Anomalous Nernst coefficient and the Mott relation with magnetisation currents

1. At the definition of α

To first order in the driving gradients, the transport current density in a magnetised conductor is written

j = σE + α(−∇T).  (1)

The carriers have charge q, with q = −e and e > 0 for electrons. Their potential energy U(r) includes the electrostatic energy and the walls of the sample. The local chemical potential μ(r) is measured on the energy scale of the bands, and ζ = μ + U is the electrochemical potential. The field in (1) is E = −∇ζ/q, which vanishes in equilibrium. The axes are right-handed, and α_xy multiplies −∂T/∂y in j_x. This element, in zero applied magnetic field, is the anomalous Nernst coefficient to be found.

2. At the premises

(a) The carriers are independent fermions in Bloch bands ε_k that are bounded below, with Bloch Hamiltonian H(k) and cell-periodic states |u⟩. Exchange splitting and spin–orbit coupling are contained in H. The band label, which includes spin, is suppressed. No band touches a band to which it is coupled. H is independent of T, μ and position. The z axis is the direction of magnetisation and a fourfold rotation axis, so that σ_yy = σ_xx and σ_yx = −σ_xy, and likewise for α.

(b) U, μ and T vary slowly over the size of a wave packet and over the mean free path, and they cause no transitions between bands. A packet obeys the semiclassical equations

ṙ = v − k̇ × Ω,  ħk̇ = −∇U + q ṙ × B,  (2)

where ħv = ∇_k(ε_k − m·B). The Berry curvature and the orbital moment are

Ω = ∇_k × i⟨u|∇_k u⟩,  m = (iq/2ħ) ⟨∇_k u| × (H − ε_k) |∇_k u⟩.  (3)

As a source of current, a packet is a point charge q carrying a point dipole m. States are counted with the phase-space weight that the flow (2) conserves. The uniform field B is a probe that defines the magnetisation, and it is zero in the transport problem.

(c) Collisions relax the occupation towards the local Fermi function with a relaxation time τ(ε). Skew scattering and side jumps are excluded, so the Hall response derived here is the intrinsic one.

The symbol ∫[dk] stands for the sum over bands of the integral of d³k/(2π)³ over the Brillouin zone. A plain ∇ acts on position.

3. At the word "entropy"

Put x = (ε − μ)/k_BT. The occupation and the grand potential of one fermion state of energy ε are

f = 1/(eˣ + 1),  g = −k_BT ln(1 + e⁻ˣ).  (4)

Inside ∫[dk] they are evaluated at ε = ε_k. Differentiation gives ∂g/∂ε = f and ∂g/∂μ = −f. The entropy of the state is s = −∂g/∂T at fixed μ. Since ∂x/∂T = −x/T,

s = k_B[ln(1 + e⁻ˣ) + x f],  or  Ts = (ε − μ)f − g.  (5)

Inserting ln(1 − f) = −ln(1 + e⁻ˣ) and ln f = −x + ln(1 − f) turns this into

s = −k_B[f ln f + (1 − f) ln(1 − f)].

The exchange x → −x swaps f and 1 − f, so s is even in x. It peaks at k_B ln 2 for ε = μ and falls as k_B|x| exp(−|x|) on both sides: full states and empty states carry no entropy.

In local equilibrium g depends on position through μ and T, and the chain rule gives

∇g = −f ∇μ − s ∇T.  (6)

The entropy will enter the current through this equation.

4. At the local current

A dipole m at the point R carries the current density ∇ × [m δ(r − R)]. Adding the moving charges and the dipoles of all packets, with occupation f + δf, gives the local current density

J = q ∫[dk] (f + δf) ṙ + ∇ × ∫[dk] (f + δf) m.  (7)

At B = 0, equations (2) read ħk̇ = −∇U and ṙ = v + (1/ħ)∇U × Ω. The steady Boltzmann equation is, to first order in the gradients,

v·∇f + k̇·∇_k f = −δf/τ.

Here ∇f = (−∂f/∂ε)[∇μ + (ε_k − μ)∇T/T] and k̇·∇_k f = (−∂f/∂ε) v·∇U. The gradients of μ and U combine into ∇ζ = −qE, so

δf = τ(−∂f/∂ε) v·[qE + (ε_k − μ)(−∇T)/T].  (8)

Now sort the terms of (7) by order. The zeroth-order term q∫[dk] f v vanishes, because ħfv = ∇_k g and g is periodic over the zone. The product of δf with ∇U × Ω is of second order, and so is the curl of ∫[dk] δf m. There remains

J = j_D + (q/ħ) ∇U × ∫[dk] f Ω + ∇ × ∫[dk] f m,  (9)

with the drift current j_D = q∫[dk] v δf. By (8), the tensors that relate j_D to E and to −∇T contain the product v_a v_b and are symmetric. A symmetric tensor with a fourfold axis along z has no xy element. The drift current therefore supplies σ_xx and α_xx and adds nothing to σ_xy or α_xy.

Equation (9) does not yet have the form (1). Its curvature term contains ∇U instead of ∇ζ, and so it can survive in equilibrium. That term also lacks ∇T, since a temperature gradient exerts no force in (2). Both points are settled by the magnetisation.

5. At the counting of states in a field

The magnetisation is a derivative with respect to B, so the number of states is needed to first order in B. Abbreviate a = −∇U/ħ and b = qB/ħ. Equations (2) become ṙ = v − k̇ × Ω and k̇ = a + ṙ × b. Substitute each into the other and expand the double cross products:

ṙ = v − a × Ω − (ṙ·Ω) b + (b·Ω) ṙ,
k̇ = a + v × b − (k̇·b) Ω + (b·Ω) k̇.

The original equations give ṙ·Ω = v·Ω and k̇·b = a·b. With D = 1 − b·Ω, therefore,

D ṙ = v − a × Ω − (v·Ω) b,  D k̇ = a + v × b − (a·b) Ω.  (10)

The divergence of the first expression with respect to r is −Ω·(∇ × a), which is zero because a is a gradient. The divergence of the second with respect to k is b·(∇_k × v) − (a·b)∇_k·Ω. This is zero because v is a gradient and Ω is locally a curl. The flow thus conserves the weight D d³r d³k. By premise (b), the number of states in a phase-space element is

(1 − qB·Ω/ħ) d³r d³k/(2π)³.

6. At the Berry term in M

The field shifts the energy of each state by −m·B and changes the number of states by the factor D. The grand potential per volume is

G = ∫[dk] (1 − qB·Ω/ħ) g(ε_k − m·B).  (11)

The magnetisation is M = −∂G/∂B at fixed μ and T, taken at B = 0. With ∂g/∂ε = f,

M = M_m + M_Ω,  M_m = ∫[dk] f m,  M_Ω = (q/ħ) ∫[dk] g Ω.  (12)

The first part is the sum of the dipoles of the packets, and its curl is the last term of (9). The second part is weighted by g instead of f. When μ and T vary in space, M is evaluated with their local values. Because Ω does not depend on position, ∇ × (gΩ) = ∇g × Ω, and (6) gives

∇ × M_Ω = −(q/ħ) ∇μ × ∫[dk] f Ω − (q/ħ) ∇T × ∫[dk] s Ω.  (13)

7. At the instruction "subtract curl M"

Two facts justify the subtraction.

First, ∇ × M is the whole current of the equilibrium state. In equilibrium T and ζ are uniform, so j_D = 0 and ∇μ = −∇U. The right side of (13) then equals the curvature term of (9), and J = ∇ × M at every point. Equation (9) was obtained without the factor D, so this agreement is an independent check of the sign and size of M_Ω.

Second, ∇ × M carries no net current, in equilibrium or out of it. Take a cross-section of the sample whose rim lies outside the walls. There U is so large, and μ = ζ − U so far below the bands, that f and g vanish, and M vanishes with them. By Stokes' theorem the flux of ∇ × M through the section equals the line integral of M around the rim, which is zero.

The transport current is accordingly defined as

j = J − ∇ × M.  (14)

It has the same flux as J through each complete cross-section, so it gives the current delivered to an external circuit. It also vanishes at every point in equilibrium, as (1) requires.

8. At the subtraction itself

Insert (9) and (12) into (14). The two terms ∇ × M_m cancel, so the dipoles drop out of transport. A spin moment added to m would cancel in the same way. What is left is

j = j_D + (q/ħ) ∇U × ∫[dk] f Ω − ∇ × M_Ω.

By (13), the last term adds ∇μ to ∇U and brings in ∇T. With ∇U + ∇μ = −qE,

j = j_D − (q²/ħ) E × ∫[dk] f Ω − (q/ħ) (−∇T) × ∫[dk] s Ω.  (15)

For a vector A along y, (A × Ω)_x = A_y Ω_z. Comparison with (1) gives

σ_xy = −(q²/ħ) ∫[dk] f Ω_z,  (16)

α_xy = −(q/ħ) ∫[dk] s Ω_z.  (17)

The Hall conductivity is the curvature weighted by occupation, and the Nernst coefficient is the curvature weighted by entropy. Going from (16) to (17) replaces the charge qf of a state by its entropy s. The gradients of U and μ enter (15) through their sum, so the Einstein relation holds for the Hall current as a result of the subtraction.

Both integrals need broken time-reversal symmetry. Time reversal maps a state at k onto one at −k with the same energy and the opposite curvature, and if it is a symmetry the two cancel in (16) and in (17).

Differentiating the z component of M_Ω in (12), written M_Ωz, puts the results in the form

σ_xy = q ∂M_Ωz/∂μ,  α_xy = ∂M_Ωz/∂T.  (18)

9. At the question of where the current flows

The net current can also be found from J with no subtraction. Take a strip that runs along x and is uniform along z. Let U be constant in the interior and rise smoothly at two walls, wall 1 at smaller y and wall 2 at larger y, until all states are empty. Let T and ζ depend on y in the interior and be uniform across each wall. Just inside the walls the values are μ₁, T₁ and μ₂, T₂.

Integrate the x component of (9) over y. The drift current has no x component. The dipole term is the y derivative of the z component of M_m, and its integral vanishes because M_m is zero on both sides of the strip.

The curvature term is (q/ħ)(∂U/∂y)∫[dk] f Ω_z, which is zero in the interior. Within a wall ∇μ = −∇U and ∇T = 0, so (6) gives f ∂U/∂y = ∂g/∂y, and the term is ∂M_Ωz/∂y. Wall 1 is crossed from outside to inside and wall 2 from inside to outside. The current per unit thickness is therefore

K = M_Ωz(μ₁, T₁) − M_Ωz(μ₂, T₂).

For small differences, (18) turns this into

K = σ_xy (μ₁ − μ₂)/q + α_xy (T₁ − T₂),

which is the integral of (1) across the interior. The curvature term gives each wall a current, and in equilibrium the two cancel. At μ₁ = μ₂, a small temperature difference leaves these two curvature currents with the sum α_xy (T₁ − T₂).

10. At the step from the zone integral to the energy integral

Define the Hall conductivity that the same bands would have at zero temperature if they were filled up to the energy ε:

σ⁰(ε) = −(q²/ħ) ∫[dk] θ(ε − ε_k) Ω_z.  (19)

Here θ is the unit step. Two integrals over the energies above a given state are needed:

∫ from ε_k to ∞ of (−∂f/∂ε) dε = f(ε_k),

∫ from ε_k to ∞ of (−∂f/∂ε)(ε − μ) dε = Ts(ε_k).  (20)

The first follows because f vanishes at infinity. For the second, integration by parts gives (ε_k − μ)f(ε_k) plus the integral of f from ε_k to ∞. That integral is −g(ε_k), since g is the antiderivative of f that vanishes at infinity. The sum is Ts by (5).

Insert these two integrals for f and s in (16) and (17), and write the lower limit as a factor θ(ε − ε_k). For integrable curvature the order of the k and ε integrations may be exchanged, and the k integral becomes (19). Hence σ_xy = ∫ dε (−∂f/∂ε) σ⁰(ε), and

α_xy = (1/qT) ∫ dε (−∂f/∂ε)(ε − μ) σ⁰(ε),  (21)

with both integrals over all energies. No expansion in temperature has been made: (21) holds at any T at which premises (a) to (c) hold. By (a), varying ε in σ⁰ means changing the filling of fixed bands, with the exchange splitting held constant.

11. At the low-temperature limit

Change the variable to x. Then (−∂f/∂ε)dε = w(x)dx with w = 1/[4 cosh²(x/2)], and

α_xy = (k_B/q) ∫ dx x w(x) σ⁰(μ + k_BT x).  (22)

The function x w(x) is odd, so a constant added to σ⁰ has no effect. A band that lies far below μ can contribute to σ_xy, but its constant contribution to σ⁰ drops out of α_xy. In particular, if μ lies in the gap of a Chern insulator, α_xy vanishes exponentially as T → 0 while σ_xy tends to its quantised value.

Suppose that σ⁰ is bounded, that it has five bounded derivatives within a distance W of μ, and that k_BT ≪ W. Energies beyond that distance are suppressed in (22) by the factor exp(−W/k_BT). Within it, expand σ⁰ in a Taylor series about μ. The even derivatives drop out by parity, and the odd ones multiply even moments of w.

For x > 0, w = Σ (−1)ⁿ⁺¹ n exp(−nx), summed over n ≥ 1. Integration term by term gives, for even p ≥ 2,

∫ dx xᵖ w = 2 p! Σ (−1)ⁿ⁺¹/nᵖ.

The alternating sums are π²/12 for p = 2 and 7π⁴/720 for p = 4, so the moments are π²/3 and 7π⁴/15. The third derivative carries the Taylor factor 1/6, and

α_xy = (k_B/q)[(π²/3) k_BT dσ⁰/dε + (7π⁴/90)(k_BT)³ d³σ⁰/dε³] + O(T⁵),  (23)

with the derivatives taken at ε = μ. The leading term is the Mott relation:

α_xy = (π²k_B²T/3q) dσ⁰/dε at ε = μ.  (24)

From (19), dσ⁰/dε = −(q²/ħ)∫[dk] δ(ε − ε_k) Ω_z. The low-temperature Nernst coefficient thus measures the curvature on the Fermi surface, and it vanishes as T → 0. For electrons its sign is opposite to that of dσ⁰/dε.

12. At the step from α to a measured field

In an open circuit j = 0, and (1) gives E = S∇T with σS = α. The xy element of this matrix equation is σ_xx S_xy + σ_xy S_yy = α_xy. The fourfold axis makes S_yy = S_xx, so

S_xy = (α_xy − σ_xy S_xx)/σ_xx.  (25)

If the gradient is along y and ∂T/∂x is held at zero, the transverse field is E_x = S_xy ∂T/∂y. The second term in (25) is the Hall deflection of the current driven by the longitudinal Seebeck field. The field E_x therefore does not determine α_xy until σ_xx, σ_xy and S_xx are known.

13. At the choice of a model film

A model of a magnetised metal film stands here for films such as Fe₃Ga and Fe₃Al. All its parameters are assumed, and the results belong to the model and not to either compound.

The film is magnetised along its normal z and is treated as a bulk stack of uncoupled layers with spacing ℓ, so that the k_z integral gives a factor 1/ℓ. Each layer has one gapped band crossing, described by a 2 × 2 Hamiltonian with elements

H₁₁ = −H₂₂ = Δ,  H₂₁ = H₁₂* = ħv₀(k_x + ik_y),  (26)

where Δ > 0. The energies are ±ξ, with ξ = √(Δ² + ħ²v₀²k²). Further bands, uncoupled from these two and free of curvature, contribute to σ_xx and α_xx.

The upper state has the components cos(ϑ/2) and exp(iφ) sin(ϑ/2), where cos ϑ = Δ/ξ and φ is the polar angle of k. Its connection along φ is i⟨u|∂u/∂φ⟩ = −sin²(ϑ/2). By Stokes' theorem, the flux of Ω_z through the disc bounded by the energy ξ is −2π sin²(ϑ/2) = −π(1 − Δ/ξ). Differentiating with respect to k and dividing by 2πk gives

Ω_z = −ħ²v₀²Δ/(2ξ³)  (27)

for the upper band. The lower band has the opposite curvature.

This model allows a check of (12) against Landau levels. For the upper band, H − ε_k annihilates the upper state and multiplies the lower one by −2ξ, so (3) gives m_z = −(q/ħ)ξΩ_z. The flux of Ω_z between ξ and ξ + dξ is −πΔ dξ/ξ². With h = 2πħ, the upper band's share of (12) is

M_z = (qΔ/2hℓ) ∫ from Δ to ∞ of (ξf − g) dξ/ξ² = −q g(Δ)/(2hℓ),

because the integrand is the derivative of g/ξ.

In a field along z, ħk in (26) becomes the kinetic momentum p, with [p_x, p_y] = iħqB, and p_x ± ip_y are ladder operators. The positive levels are √(Δ² + 2nħ|qB|v₀²) with n = 1, 2, … for either sign of B. One more level lies at +Δ if qB > 0 and at −Δ if qB < 0. Each level holds |qB|/(hℓ) states per volume. The part of the grand potential of the positive levels that is odd in B is therefore qB g(Δ)/(2hℓ), and minus its derivative is the same M_z.

To obtain σ⁰, regard (26) as the small-k form of two lattice bands. The filled lower band has total flux 2πC per layer, where the Chern number C is an integer. Put σ₁ = q²/(2hℓ). In the gap, (19) gives σ⁰ = −2Cσ₁. Filling the upper band to ε > Δ changes the flux by −π(1 − Δ/ε). Emptying the lower band down to ε < −Δ changes it by −π(1 − Δ/|ε|). Hence

σ⁰(ε) = −2Cσ₁ for |ε| ≤ Δ,
σ⁰(ε) = −2Cσ₁ + σ₁(1 − Δ/|ε|) for |ε| > Δ.  (28)

The model uses (28) at all energies. The velocity v₀ has dropped out, and C drops out of α_xy by (22). For μ > Δ the nearest kink of σ⁰ lies at the distance W = μ − Δ. The first and third derivatives at μ are σ₁Δ/μ² and 6σ₁Δ/μ⁴, so (24) and (23) become

α_Mott = π²k_B²Tσ₁Δ/(3qμ²),  α_xy/α_Mott = 1 + (7π²/5)(k_BT/μ)² + O(T⁴).  (29)

14. At the numbers

Take electrons, q = −e, and assume ℓ = 0.3 nm, Δ = 50 meV, C = 1 and μ = 100 meV, with μ and Δ the same at each temperature. Then σ₁ = 6.46 × 10⁴ S/m and W = 50 meV. The table compares the integral (22), evaluated with (28), with the Mott value in (29). Both coefficients are in A/(m K).

T (K) | α_xy | α_Mott | α_xy/α_Mott
20 | −0.158 | −0.158 | 1.004
100 | −0.861 | −0.789 | 1.091
200 | −1.67 | −1.58 | 1.057
300 | −2.12 | −2.37 | 0.895

The coefficient is negative, as (24) requires for electrons when σ⁰ rises with energy. At 20 K, W/k_BT is 29.0, and the ratio exceeds 1 by 0.0041, against 0.0041 from the T² term in (29). At 300 K, W/k_BT is 1.93, so the condition k_BT ≪ W is not met. The ratio there is below 1 although the T² term is positive, and the value to use is that of the full integral.

The full integral (22) is compared in the plot with the Mott value, with and without the T² correction in (29), as T varies at fixed μ = 100 meV, Δ = 50 meV and ℓ = 0.3 nm. The corrected form follows the integral up to about 100 K and overestimates its magnitude increasingly at higher temperatures. The integral itself bends back and crosses the straight Mott line between 200 K and 300 K, so agreement with the Mott value there does not mean that the low-temperature limit applies.

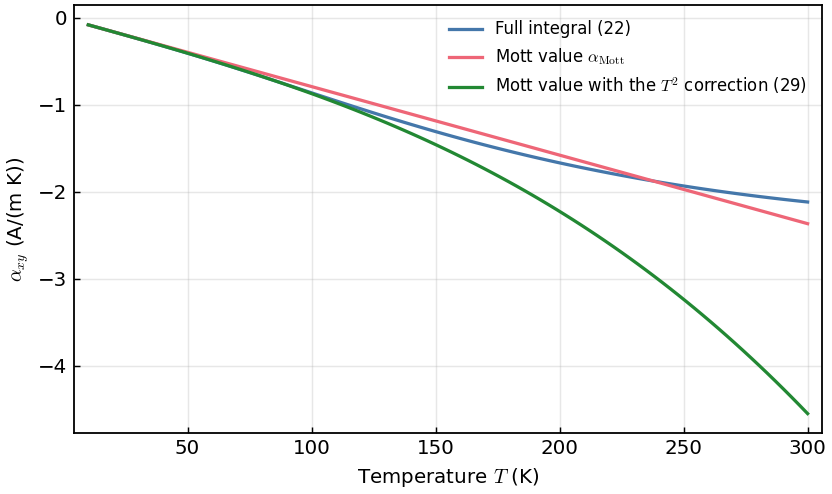

For the open-circuit response at 300 K, assume σ_xx = 1.0 × 10⁶ S/m and S_xx = −1.0 × 10⁻⁵ V/K for all bands together. The thermal average of (28) is σ_xy = −1.01 × 10⁵ S/m. In (25), the term α_xy/σ_xx is −2.12 × 10⁻⁶ V/K and the term −σ_xy S_xx/σ_xx is −1.01 × 10⁻⁶ V/K. Their sum is S_xy = −3.13 × 10⁻⁶ V/K. A gradient ∂T/∂y = 1000 K/m then produces the transverse field E_x = −0.00313 V/m in the model film.